Electron-induced ligand loss: a wrong fluence from the binomial law

The attempt below is wrong. It applies the binomial law of independent ligand loss to a film in which one electron can expel several ligands at once.

Setting

A Ni(CO)₄ film on silicon receives an electron fluence f, counted as incident electrons per unit area. Each molecule starts with n = 4 equivalent CO ligands and is called intact while it retains all of them. We want the fluence that reduces the intact fraction to ε = 0.01.

The model has three premises:

• Every molecule sees the same fluence and suffers random, independent electron hits with an assumed cross section σ = 2 × 10⁻¹⁶ cm², whatever its remaining ligand count.
• In one hit, each ligand still present is expelled independently with an assumed probability p = 0.5. It stays with probability q = 1 − p.
• Expelled CO does not return, Ni stays in the film, and there is no other loss channel.

A hit on an intact molecule thus expels np = 2.0 ligands on average. All numerical results belong to this model and are not measured properties of Ni(CO)₄.

The wrong attempt

A given ligand is lost with cross section c = σp = 1.00 × 10⁻¹⁶ cm², so its survival probability is

s = exp(−cf).  (1)

The number k of ligands retained by a molecule then has the mean

⟨k⟩ = n exp(−cf).  (2)

Since the ligands are equivalent, the attempt multiplies their probabilities. With C(n,k) the binomial coefficient, it writes the distribution as

B(k) = C(n,k) sᵏ (1 − s)ⁿ⁻ᵏ, so that B(n) = exp(−ncf).  (3)

Setting B(n) = ε gives the wrong answer

f_wrong = ln(1/ε)/(nc) = 1.15 × 10¹⁶ cm⁻²,  (4)

a charge dose of 1.84 mC/cm².

The symptom

Count the CO molecules released per molecule that has ceased to be intact, and call the low-fluence limit of this ratio ν. Equations (2) and (3) give

n[1 − exp(−cf)]/[1 − exp(−ncf)] → 1 as f → 0.

The premises give another value. The chance of repeated hits is of order f², so single hits fix the limit. One hit releases np ligands on average and damages an intact molecule with probability 1 − qⁿ. Hence

ν = np/(1 − qⁿ) = 2.13.  (5)

The attempt predicts one CO per damaged molecule in a film that releases 2.13. Comparing the early CO loss with the early loss of intact molecules therefore exposes the slip.

The faulty line

Line (3) is at fault. Multiplying survival probabilities requires independence, and equivalence does not supply it. The ligands of one molecule share the same hits: finding one ligand still bound makes it more likely that the molecule has had few hits, and so that its other ligands are bound too. Line (1) concerns a single ligand, and line (2) adds mean values, so neither needs independence between ligands.

The mended derivation

The number h of hits on a molecule has the Poisson distribution

w(h) = exp(−σf) (σf)ʰ/h!.

At fixed h the ligands are independent, each surviving with probability qʰ. We must therefore multiply at fixed h first and average over h afterwards. The probability that r specified ligands all survive is

S(r) = Σₕ w(h) qʳʰ = exp[−σf(1 − qʳ)],  (6)

where the sum over h = 0, 1, 2, … is an exponential series.

For r = 1 this gives S(1) = exp(−cf), confirming (1) and (2). For r = 2 it gives S(2) = exp[−(2 − p)cf], which exceeds s² for f > 0. This is the correlation that line (3) omitted.

At fixed h, the probability of retaining k ligands is C(n,k) qᵏʰ (1 − qʰ)ⁿ⁻ᵏ. Expanding the last factor and averaging each term with (6) gives

P(k) = C(n,k) Σⱼ (−1)ʲ C(n−k,j) S(k+j),  (7)

with j running from 0 to n − k. The intact fraction is

P(n) = exp[−σf(1 − qⁿ)] = exp(−ncf/ν).  (8)

Setting P(n) = ε gives the mended answer

f_mended = ν ln(1/ε)/(nc) = 2.46 × 10¹⁶ cm⁻²,  (9)

a charge dose of 3.94 mC/cm².

The binomial law returns when p → 0 at fixed c, so that ligands leave one at a time. Then σ(1 − qʳ) → rc and S(r) → sʳ, which turns (7) into (3) and gives ν → 1. At the opposite end, p = 1, every hit strips the molecule completely and ν = n.

The size of the error

The required fluence is ν = 2.13 times the wrong one. An exposure stopped at f_wrong leaves the intact fraction ε^(1/ν) = 0.115, which is 11.5 times the target. The two distributions at that fluence are:

Ligands retained k | Wrong B(k) | Mended P(k)
4 (intact) | 0.010 | 0.115
3 | 0.086 | 0.071
2 | 0.281 | 0.160
1 | 0.404 | 0.269
0 (bare Ni) | 0.219 | 0.384

The binomial law underestimates both the intact and the bare fractions, and it overestimates each partly stripped species. Both columns have the same mean, 1.26 ligands per Ni atom. By (2) the means agree at every fluence, so the total CO content of the film cannot by itself reveal the error.

The intact fraction falls too steeply under the binomial law: on a logarithmic scale against fluence, B(n) has ν = 2.13 times the slope of the mended P(n) and reaches the target ε already at f_wrong instead of f_mended. The fraction of CO still bound, ⟨k⟩/n, decays more slowly than either and is the same line in both treatments. All three lines are drawn for n = 4, σ = 2 × 10⁻¹⁶ cm² and p = 0.5.

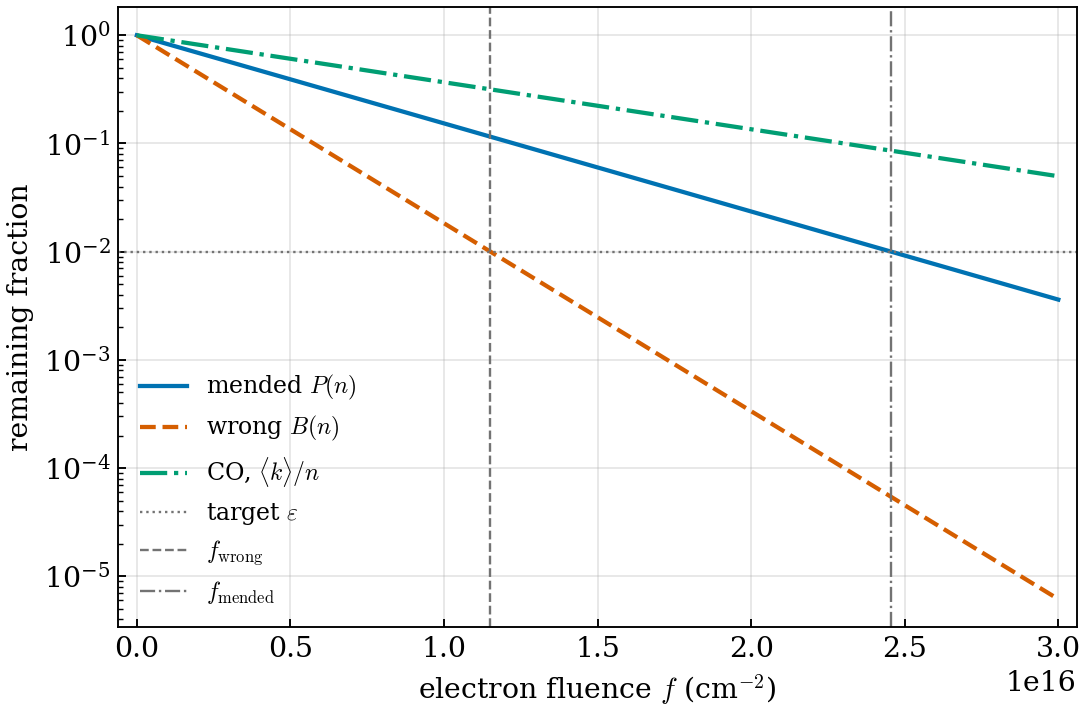

